\section{Level crossings and small gaps in metal nanocrystals}
\label{app:crossings}

\subsection*{Problem}

A gate oxide contains 1000000 model metal nanocrystals of irregular shape, each of volume 60 nm$^3$. Their electrons are treated as independent and free, with the free-electron mass $m$ and an assumed density $n$ of 60 nm$^{-3}$. Three model conditions are compared:
\begin{itemize}
\item[A:] no magnetic field and no spin-orbit coupling;
\item[B:] a uniform magnetic field and no spin-orbit coupling, with gaps taken between levels of one spin;
\item[C:] no magnetic field, with spin-orbit coupling that leaves no conserved spin component.
\end{itemize}
The shape leaves no spatial symmetry, and in B no antiunitary operator commutes with the orbital Hamiltonian. The mean spacing $\delta$ of distinct levels at the Fermi energy is assumed to be the same in A, B and C.

One pair of neighbouring levels at the Fermi energy is selected in each nanocrystal. (a) On what codimension in parameter space do the two levels meet? (b) How does the probability density of their gap $S$ vanish as $S\to0$? (c) How many nanocrystals are expected to have $S<\varepsilon$, with $\varepsilon$ equal to 0.2 meV? (d) By what factor does this number fall when $\varepsilon$ is halved? For (c) and (d), the gaps are assumed to follow the Gaussian two-level distribution derived below, scaled to the mean $\delta$.

\subsection*{Solution}

\paragraph{Symmetry of the two-level block.}
An antiunitary operator $T$ obeys $\langle T\phi|T\psi\rangle=\langle\phi|\psi\rangle^*$. Let it commute with $H$. The projector on two levels that are separated from the rest of the spectrum then commutes with $T$ as well, so $H$ and $T$ can both be restricted to its range.

In A, $H$ acts as the same orbital operator on both spins. Complex conjugation $K$ commutes with this operator, and $K^2=+1$. For any $\psi$, at least one of $\psi+K\psi$ and $i(\psi-K\psi)$ is nonzero, and both are invariant under $K$. Repeating this choice in the orthogonal complement gives an invariant orthonormal basis, in which
\begin{equation}
\langle i|H|j\rangle=\langle Ki|KHj\rangle^*=\langle i|H|j\rangle^* .
\end{equation}
The block is real and symmetric. In B the Zeeman term shifts all levels of one spin equally and drops out of their gaps, which leaves the orbital Hamiltonian. Since no antiunitary operator commutes with it, no reality condition is imposed on the block, which is a general Hermitian matrix. With Pauli matrices $\sigma_i$, both cases read
\begin{equation}
H=e_0+x_1\sigma_z+x_2\sigma_x+x_3\sigma_y,
\qquad x_3=0\ \text{in A}.
\label{eq:two}
\end{equation}

In C, $T=-i\sigma_yK$ commutes with $H$, and $T^2=-1$. Hence
\begin{equation}
\langle i|H|Ti\rangle=\langle Ti|TH\,Ti\rangle^*
=-\langle Ti|H|i\rangle^*=-\langle i|H|Ti\rangle=0 .
\end{equation}
The same step with $H$ replaced by the identity shows that $|i\rangle$ and $|Ti\rangle$ are orthogonal, so each level is a Kramers doublet. In the basis $|1\rangle,|T1\rangle,|2\rangle,|T2\rangle$ the diagonal blocks are real multiples of the identity. Antiunitarity also gives $\langle T1|H|T2\rangle=\langle1|H|2\rangle^*$ and $\langle T1|H|2\rangle=-\langle1|H|T2\rangle^*$. Therefore
\begin{equation}
H=e_0+\begin{pmatrix}x_1&Q\\Q^\dagger&-x_1\end{pmatrix},\qquad
Q=\begin{pmatrix}x_2+ix_3&x_4+ix_5\\-x_4+ix_5&x_2-ix_3\end{pmatrix}.
\label{eq:four}
\end{equation}
Here $QQ^\dagger=Q^\dagger Q=x_2^2+x_3^2+x_4^2+x_5^2$, times the identity.

\paragraph{(a) Codimension.}
Squaring $H-e_0$ in Eqs.~(\ref{eq:two}) and (\ref{eq:four}) gives $r^2$ times the identity. Since $H-e_0$ is traceless, its eigenvalues $+r$ and $-r$ are equally frequent, and the gap is
\begin{equation}
S=2r,\qquad r^2=\sum_{i=1}^{\nu}x_i^2,\qquad
\nu=2,\ 3,\ 5\quad\text{for A, B, C}.
\end{equation}
The levels meet when all $\nu$ coordinates vanish. If the $x_i$ are smooth functions of the external parameters with linearly independent gradients at the crossing, these conditions define a set of codimension 2, 3 or 5.

\paragraph{(b) Repulsion exponent.}
Let the $x_i$ have a joint probability density that is continuous and positive at the origin. The shell between $r$ and $r+dr$ has a volume proportional to $r^{\nu-1}dr$. The probability density of $S=2r$ thus vanishes as $S^\beta$ with
\begin{equation}
\beta=\nu-1=1,\ 2,\ 4\quad\text{for A, B, C}.
\end{equation}

\paragraph{Gap distribution.}
Now give the block the weight $\exp(-c\,\mathrm{tr}H^2)$, with $c>0$ and a flat measure in its independent real elements. Since $\mathrm{tr}H^2$ is proportional to $e_0^2+r^2$, the integral over $e_0$ factors out. For $s=S/\delta$ this leaves
\begin{equation}
P_\beta(s)=a_\beta s^\beta e^{-b_\beta s^2}.
\end{equation}
The conditions $\int_0^\infty P_\beta\,ds=1$ and $\int_0^\infty sP_\beta\,ds=1$ are Gamma-function integrals, which yield
\begin{equation}
b_\beta=\left[\frac{\Gamma(\beta/2+1)}{\Gamma((\beta+1)/2)}\right]^2,
\qquad
a_\beta=\frac{2\,b_\beta^{(\beta+1)/2}}{\Gamma((\beta+1)/2)} .
\end{equation}
Explicitly,
\begin{align}
P_1&=\frac{\pi}{2}\,s\,e^{-\pi s^2/4},\qquad
P_2=\frac{32}{\pi^2}\,s^2e^{-4s^2/\pi},\\
P_4&=\frac{2^{18}}{3^6\pi^3}\,s^4e^{-64s^2/(9\pi)} .
\end{align}
Let $F_\beta$ be the probability that $S<\varepsilon$. With $y=\sqrt{b_\beta}\,\varepsilon/\delta$, integration by parts gives
\begin{align}
F_1&=1-e^{-y^2},\qquad
F_2=\mathrm{erf}\,y-\frac{2}{\sqrt\pi}\,y\,e^{-y^2},\\
F_4&=\mathrm{erf}\,y-\frac{2}{\sqrt\pi}\left(y+\frac{2y^3}{3}\right)e^{-y^2}.
\end{align}

\paragraph{Mean spacing.}
The volume term of the free-electron count assigns $Vk^3/(6\pi^2)$ orbital levels to wavenumbers below $k$, with $E=\hbar^2k^2/(2m)$. Its derivative with respect to $E$ is $Vmk/(2\pi^2\hbar^2)$. Two electrons per orbital level give $k_F=(3\pi^2n)^{1/3}$, which is 12.1 nm$^{-1}$. The mean spacing is the inverse level density at $k_F$:
\begin{equation}
\delta=\frac{2\pi^2\hbar^2}{m k_F V}
=\frac{2\pi^2\,(76.2\ \mathrm{meV\,nm^2})}
{(12.1\ \mathrm{nm^{-1}})(60\ \mathrm{nm^3})}
=2.07\ \mathrm{meV}.
\end{equation}
The scaled threshold is $\varepsilon/\delta=(0.2\ \mathrm{meV})/(2.07\ \mathrm{meV})=0.0966$.

\paragraph{(c) and (d) Expected numbers.}
Multiplying $F_\beta$ by the number of nanocrystals gives the fourth column of the table. The last column is $F_\beta(\varepsilon)/F_\beta(\varepsilon/2)$, where halving $\varepsilon$ halves $y$.
\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & $\beta$ & $y$ & Expected number & Factor on halving $\varepsilon$\\
\hline
A & 1 & 0.0856 & 7306.0 & 3.99\\
B & 2 & 0.109 & 968.1 & 7.96\\
C & 4 & 0.145 & 19.2 & 31.6\\
\hline
\end{tabular}
\end{center}

The substitution $s=2t$ explains the factors:
\begin{equation}
F_\beta(\varepsilon)=2^{\beta+1}\int_0^{\varepsilon/(2\delta)}
a_\beta t^\beta e^{-4b_\beta t^2}\,dt
<2^{\beta+1}F_\beta(\varepsilon/2).
\end{equation}
As $\varepsilon\to0$ both exponentials tend to 1, and the factor tends to $2^{\beta+1}=2^\nu$, that is, to 4, 8 and 32. The codimension therefore sets how fast the expected number of small gaps falls with the threshold. At the given $\varepsilon$ this number decreases from A to B to C.

Toward small thresholds the curves in the figure become steeper from A to B to C. They show the expected number of nanocrystals with $S<\varepsilon$ against $\varepsilon$ on logarithmic axes, for 1000000 nanocrystals with $V$ fixed at 60 nm$^3$ and $n$ at 60 nm$^{-3}$. The vertical line marks the given threshold of 0.2 meV.

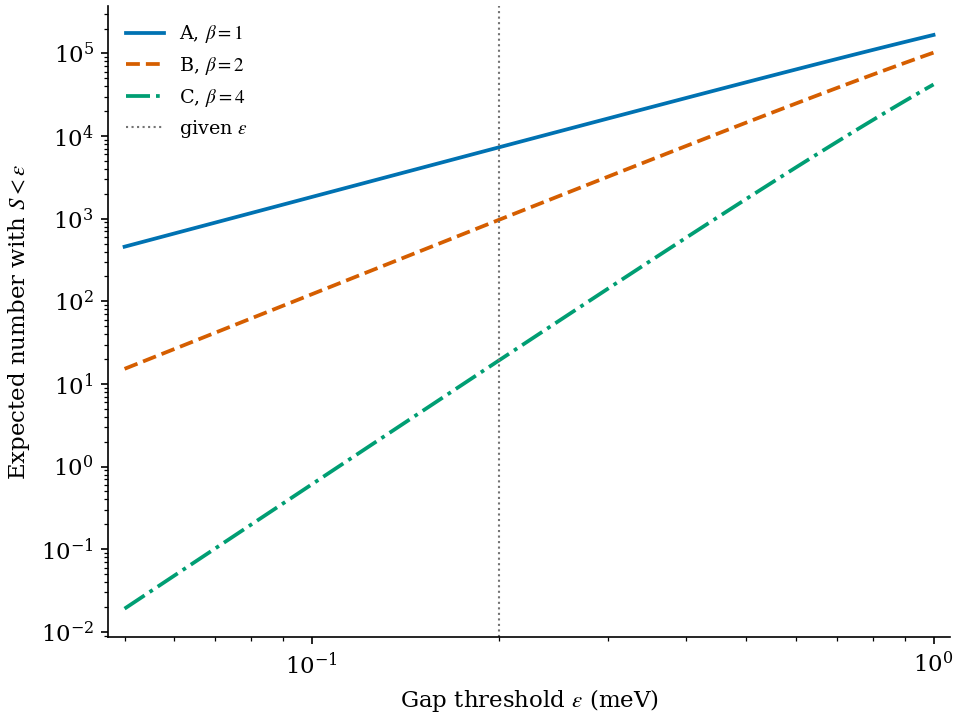

